# Stefan–Maxwell equations with the full driving force

## What I want to show

For an $N$-component gas I write $n_i$ for number densities, $n=\sum_i n_i$, $x_i=n_i/n$, $\rho_i=m_in_i$, $\rho=\sum_i\rho_i$ and $Y_i=\rho_i/\rho$. The mass-average velocity is $\mathbf u$, and the diffusion velocity $\mathbf V_i$ is the mean velocity of species $i$ minus $\mathbf u$. The claim is

$$
\mathbf d_i=\sum_{j\ne i}\frac{x_ix_j}{D_{ij}}(\mathbf V_j-\mathbf V_i),\qquad \sum_i Y_i\mathbf V_i=0,
$$

$$
\mathbf d_i=\nabla x_i+(x_i-Y_i)\nabla\ln p-\frac{\rho_i}{p}\Big(\mathbf F_i-\sum_jY_j\mathbf F_j\Big),
$$

where $\mathbf F_i$ is the external force per unit mass. I also want the molecular expression for $D_{ij}$, and a proof that the closure makes the solution unique.

## Premises

1. The gas is dilute and classical. Each species obeys a Boltzmann equation with binary elastic collisions governed by central forces. Internal motion and gas-phase reactions are left out of the collision term.
2. $\mathbf F_i$ does not depend on the particle velocity.
3. Gradients are weak enough for the first Chapman–Enskog order: $f_i=f_i^{(0)}(1+\phi_i)$, linear in $\phi_i$, with time derivatives on the streaming side taken from the zeroth-order balances.
4. The part of $\phi_i$ that is odd in velocity is kept to the lowest Sonine polynomial.
5. All $x_i$ are positive.

With $\mathbf C_i=\mathbf v_i-\mathbf u$ and $W_i^2=m_iC_i^2/(2k_BT)$,

$$
f_i^{(0)}=n_i\Big(\frac{m_i}{2\pi k_BT}\Big)^{3/2}e^{-W_i^2}.
$$

The fields $n_i$, $\mathbf u$ and $T$ in $f_i^{(0)}$ are the true local ones, so $\phi_i$ contributes nothing to them. For the momentum this means

$$
\sum_i\int m_i\mathbf C_i f_i^{(0)}\phi_i\,d^3v_i=0. \tag{1}
$$

The partial pressures are $p_i=n_ik_BT=x_ip$.

## Step 1: the streaming side

The Boltzmann equation is

$$
\partial_tf_i+\mathbf v_i\cdot\nabla f_i+\mathbf F_i\cdot\frac{\partial f_i}{\partial\mathbf v_i}=\sum_jJ_{ij}.
$$

I put $f_i^{(0)}$ on the left and divide by it. Up to a constant, $\ln f_i^{(0)}=\ln n_i-\tfrac32\ln T-W_i^2$. With $D/Dt=\partial_t+\mathbf u\cdot\nabla$, the terms odd in $\mathbf C_i$ are

$$
\mathbf C_i\cdot\Big[\nabla\ln n_i+\big(W_i^2-\tfrac32\big)\nabla\ln T+\frac{m_i}{k_BT}\Big(\frac{D\mathbf u}{Dt}-\mathbf F_i\Big)\Big].
$$

The remaining terms contain $D\ln n_i/Dt$, $D\ln T/Dt$ and $\mathbf C_i\mathbf C_i:\nabla\mathbf u$. They are even in $\mathbf C_i$.

Collisions conserve total momentum, and the pressure tensor of the local Maxwellians is $p$ times the unit tensor. The zeroth-order momentum balance is therefore

$$
\rho\frac{D\mathbf u}{Dt}=-\nabla p+\sum_j\rho_j\mathbf F_j .
$$

I insert this, and I replace $\nabla\ln n_i$ by $\nabla\ln p_i-\nabla\ln T$. The bracket becomes

$$
\big(W_i^2-\tfrac52\big)\nabla\ln T+\nabla\ln p_i+\frac{m_i}{k_BT}\Big(-\frac{\nabla p}{\rho}+\sum_jY_j\mathbf F_j-\mathbf F_i\Big).
$$

Since $m_i/(k_BT)=\rho_i/p_i$, everything except the temperature term equals $(p/p_i)\,\mathbf d_i=\mathbf d_i/x_i$ with

$$
\mathbf d_i=\frac1p\Big[\nabla p_i-Y_i\nabla p-\rho_i\Big(\mathbf F_i-\sum_jY_j\mathbf F_j\Big)\Big]. \tag{2}
$$

Expanding $\nabla p_i=p\nabla x_i+x_i\nabla p$ turns (2) into the driving force stated at the top. The odd part of the streaming side is thus

$$
f_i^{(0)}\,\mathbf C_i\cdot\Big[\frac{\mathbf d_i}{x_i}+\big(W_i^2-\tfrac52\big)\nabla\ln T\Big]. \tag{3}
$$

The sum of the driving forces vanishes identically. Indeed $\sum_i\nabla x_i=0$ and $\sum_i(x_i-Y_i)=0$, while $\sum_i\rho_i\mathbf F_i-\rho\sum_jY_j\mathbf F_j=0$.

## Step 2: the lowest Sonine term

I expand the odd part of $\phi_i$ as $\mathbf C_i\cdot\sum_r\mathbf a_{i}^{(r)}S_{3/2}^{(r)}(W_i^2)$, with $S_{3/2}^{(0)}=1$ and $S_{3/2}^{(1)}=\tfrac52-W_i^2$. These polynomials are orthogonal with weight $W^4e^{-W^2}$ on $0<W<\infty$.

The diffusion velocity follows from

$$
n_i\mathbf V_i=\int\mathbf C_if_i^{(0)}\phi_i\,d^3v_i .
$$

By orthogonality the terms $r\ge1$ drop out of this integral. With $\int C_{ix}^2f_i^{(0)}d^3v_i=n_ik_BT/m_i$ I get $\mathbf a_i^{(0)}=(m_i/k_BT)\mathbf V_i$. At lowest order, then,

$$
\phi_i^{\rm odd}=\frac{m_i}{k_BT}\,\mathbf C_i\cdot\mathbf V_i. \tag{4}
$$

Condition (1) becomes $\sum_i\rho_i\mathbf V_i=0$, which is the closure.

To determine the coefficients I multiply the kinetic equation by $m_i\mathbf C_i$ and integrate over $\mathbf v_i$. This is the projection on the one retained polynomial. From (3), the $\mathbf d_i$ term gives

$$
m_i\,\frac{n_ik_BT}{m_i}\,\frac{\mathbf d_i}{x_i}=p\,\mathbf d_i .
$$

The temperature term is proportional to

$$
\int_0^\infty W^4\big(W^2-\tfrac52\big)e^{-W^2}dW=0 .
$$

So $\nabla T$ does not enter the diffusion equations at this order, provided that the composition gradient is written with $x_i$ and not with $n_i$.

The even part of $\phi_i$ also drops out. The linearised collision operator commutes with the reversal of all peculiar velocities, so it maps even functions to even functions, and their moment with $\mathbf C_i$ vanishes.

## Step 3: the collision side

Let $\mathbf g=\mathbf v_i-\mathbf v_j$ be the relative velocity, $\mathbf g'$ its value after the collision, $\sigma_{ij}(g,\chi)$ the differential cross-section and $\mu_{ij}=m_im_j/(m_i+m_j)$. Conservation of momentum and energy gives $f_i^{(0)\prime}f_j^{(0)\prime}=f_i^{(0)}f_j^{(0)}$. The linearised moment equation reads $p\,\mathbf d_i=\sum_j\mathbf R_{ij}$ with

$$
\mathbf R_{ij}=\iiint m_i\mathbf C_i\,f_i^{(0)}f_j^{(0)}\,(\phi_i'+\phi_j'-\phi_i-\phi_j)\,g\,\sigma_{ij}\,d\Omega\,d^3v_i\,d^3v_j .
$$

In a collision $m_i\mathbf C_i$ changes by $\mu_{ij}(\mathbf g'-\mathbf g)$, and $m_j\mathbf C_j$ changes by the opposite amount. With (4),

$$
\phi_i'+\phi_j'-\phi_i-\phi_j=\frac{\mu_{ij}}{k_BT}(\mathbf g'-\mathbf g)\cdot(\mathbf V_i-\mathbf V_j). \tag{5}
$$

For $j=i$ this is zero, so collisions within one species drop out.

**Angular integral.** The azimuthal average of $\mathbf g'$ is $\mathbf g\cos\chi$. Hence

$$
\int(\mathbf g'-\mathbf g)\,\sigma_{ij}\,d\Omega=-\mathbf g\,Q_{ij}(g),\qquad Q_{ij}=\int(1-\cos\chi)\,\sigma_{ij}\,d\Omega .
$$

**Velocity integral.** With the centre-of-mass velocity $\mathbf G$, measured from $\mathbf u$, I have $m_i\mathbf C_i=m_i\mathbf G+\mu_{ij}\mathbf g$. The product $f_i^{(0)}f_j^{(0)}$ factorises into $n_in_j$ times one normalised Maxwellian in $\mathbf G$ and one in $\mathbf g$, the latter with mass $\mu_{ij}$. The term in $\mathbf G$ is odd and vanishes. I write $\langle\cdot\rangle$ for the average over the Maxwellian in $\mathbf g$. Isotropy gives $\langle\mathbf g\mathbf g\,gQ_{ij}\rangle=\tfrac13\langle g^3Q_{ij}\rangle$ times the unit tensor, so

$$
\mathbf R_{ij}=n_in_j\,\frac{\mu_{ij}^2}{3k_BT}\,\langle g^3Q_{ij}\rangle\,(\mathbf V_j-\mathbf V_i). \tag{6}
$$

The sign is that of friction: species $i$ gains momentum along $\mathbf V_j-\mathbf V_i$.

## Step 4: the Stefan–Maxwell form

I divide $p\,\mathbf d_i=\sum_j\mathbf R_{ij}$ by $p=nk_BT$ and use $n_in_j=n^2x_ix_j$. The result is

$$
\boxed{\;\mathbf d_i=\sum_{j\ne i}\frac{x_ix_j}{D_{ij}}(\mathbf V_j-\mathbf V_i),\qquad D_{ij}=\frac{3(k_BT)^2}{n\,\mu_{ij}^2\,\langle g^3Q_{ij}\rangle}\;} \tag{7}
$$

Here $n$ is the total number density of the mixture. The cross-section belongs to the relative motion of the pair and is the same for both orders of the labels, so $D_{ij}=D_{ji}$. For two species with uniform pressure and no forces, (7) reduces to $\mathbf V_1-\mathbf V_2=-D_{12}\nabla x_1/(x_1x_2)$, which identifies $D_{12}$ as the binary diffusion coefficient.

For rigid spheres with centre distance $s_{ij}$ at contact, $Q_{ij}=\pi s_{ij}^2$. The Maxwellian average is $\langle g^3\rangle=(4/\sqrt\pi)(2k_BT/\mu_{ij})^{3/2}$, and therefore

$$
D_{ij}=\frac{3}{8ns_{ij}^2}\sqrt{\frac{k_BT}{2\pi\mu_{ij}}}. \tag{8}
$$

## Step 5: singularity and closure

I take one Cartesian component and collect the $V_i$ in a column $V$. Equation (7) is $AV=-d$ with

$$
A_{ij}=-\frac{x_ix_j}{D_{ij}}\ (i\ne j),\qquad A_{ii}=\sum_{k\ne i}\frac{x_ix_k}{D_{ik}} .
$$

Every row of $A$ sums to zero, so $A$ is singular: a common shift of all $V_i$ leaves the equations unchanged. To see that there is no further freedom I form

$$
V^{T}AV=\frac12\sum_{i,j\ne i}\frac{x_ix_j}{D_{ij}}(V_i-V_j)^2\ge0 .
$$

With positive $x_i$ and $D_{ij}$ this vanishes when all $V_i$ are equal, and in no other case. The rank of $A$ is $N-1$. Because $A$ is symmetric, its range consists of the columns whose entries sum to zero. The identity $\sum_id_i=0$ from Step 1 is thus exactly the solvability condition.

The closure $Y^{T}V=0$ fixes the common shift, because $\sum_iY_i=1$. Both conditions fit into one regular system. For any $b>0$ I solve

$$
(A+b\,YY^{T})V=-d. \tag{9}
$$

The matrix is positive definite: its quadratic form is $V^TAV+b(Y^TV)^2$, whose first term vanishes for $V_i=c$ alone, where the second equals $bc^2$. Summing the rows of (9) gives $b\,Y^{T}V=-\sum_id_i=0$. The solution therefore obeys the closure, and with it the original equations.

## Illustration: H, H₂ and CH₄ above a growing diamond film

I label H, H₂ and CH₄ as 1, 2 and 3, and let $z$ point vertically upwards from a horizontal diamond surface into the gas. At one point of the boundary layer I prescribe $T=$ 1500 K, $p=$ 4 kPa, $x_1=$ 0.04 and $x_3=$ 0.01; the rest is H₂. The mole fraction of H has the slope of a rise by 0.03 over 5 mm. That of CH₄ is locally level, so $\partial_zx_3=0$ and $\partial_zx_2=-\partial_zx_1$.

The molecules are modelled as rigid spheres with assumed diameters of 2.5 Å for H, 2.8 Å for H₂ and 3.8 Å for CH₄, and $s_{ij}$ is the mean of the two diameters. The velocities below are results of this model.

**Driving forces.** Gravity is the external force, with $F_i=-g_0$ for every species and $g_0=$ 9.81 m/s². The force term in $d_i$ cancels because all $F_i$ are equal. Gravity returns through the pressure gradient, which I take as hydrostatic:

$$
\partial_z\ln p=-\frac{\rho g_0}{p}=-\frac{\bar m g_0}{k_BT},\qquad \bar m=\sum_ix_im_i .
$$

This gives $\partial_z\ln p=$ −1.66 × 10⁻⁶ m⁻¹. The pressure term contributes −3.49 × 10⁻⁸ m⁻¹ to $d_1$, against 6 m⁻¹ from the composition gradient. For CH₄ the pressure term is the whole driving force, $d_3=$ 1.10 × 10⁻⁷ m⁻¹.

**Coefficients.** Equation (8) gives $D_{12}=$ 475 cm²/s, $D_{13}=$ 283 cm²/s and $D_{23}=$ 188 cm²/s.

**Solution.** I solve (9) with $b=1/D_{12}$:

| Species | $Y_i$ | $d_i$ (m⁻¹) | $V_i$ (m/s) |
|---|---|---|---|
| H | 0.0191 | 6.00 | −7.22 |
| H₂ | 0.905 | −6.00 | 0.156 |
| CH₄ | 0.0758 | 1.10 × 10⁻⁷ | −0.0446 |

Relative to the mass-average motion, H drifts towards the surface and H₂ away from it. The H flux in that frame is $n_1V_1=$ −5.58 × 10²² m⁻² s⁻¹.

CH₄ also drifts towards the surface, although its mole fraction is level. To trace this I set $d_3=0$ in its equation and eliminate $V_2$ with the closure, $x_2V_2=-(m_1x_1V_1+m_3x_3V_3)/m_2$:

$$
V_3=\frac{x_1V_1\left(\dfrac1{D_{13}}-\dfrac{m_1}{m_2D_{23}}\right)}{\dfrac{x_1}{D_{13}}+\dfrac{x_2}{D_{23}}+\dfrac{m_3x_3}{m_2D_{23}}} .
$$

The first term in the bracket is the drag by H, the second the opposing drag by the H₂ counterflow. Here the first is larger, so $V_3$ has the sign of $V_1$. The formula gives −0.0446 m/s. Its relative difference from the full solution, 4 × 10⁻⁶, is the effect of the pressure term in $d_3$.

Does CH₄ follow H whatever diameter is assumed for the H atom? The plot shows $V_3/V_1$ from the formula with $d_3=0$ against that diameter, with $x_1=$ 0.04, $x_3=$ 0.01 and the diameters of H₂ and CH₄ held at 2.8 Å and 3.8 Å. The ratio changes sign at 1.67 Å: for a smaller H atom the H₂ counterflow wins and CH₄ drifts against H, while for a larger one, as assumed here, CH₄ drifts with H.

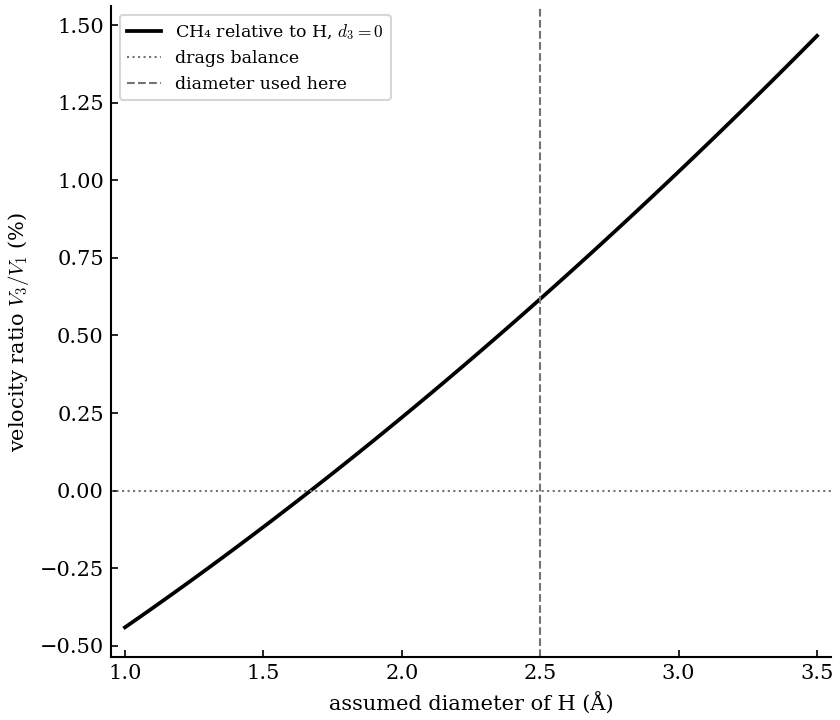

**Size of the perturbation.** From (4), the root-mean-square of $\phi_i^{\rm odd}$ over $f_i^{(0)}$ is $|V_i|\sqrt{m_i/(k_BT)}$. For H it is 0.00205, so the diffusive perturbation of the H distribution is small compared with one, as the linearisation in premise 3 requires.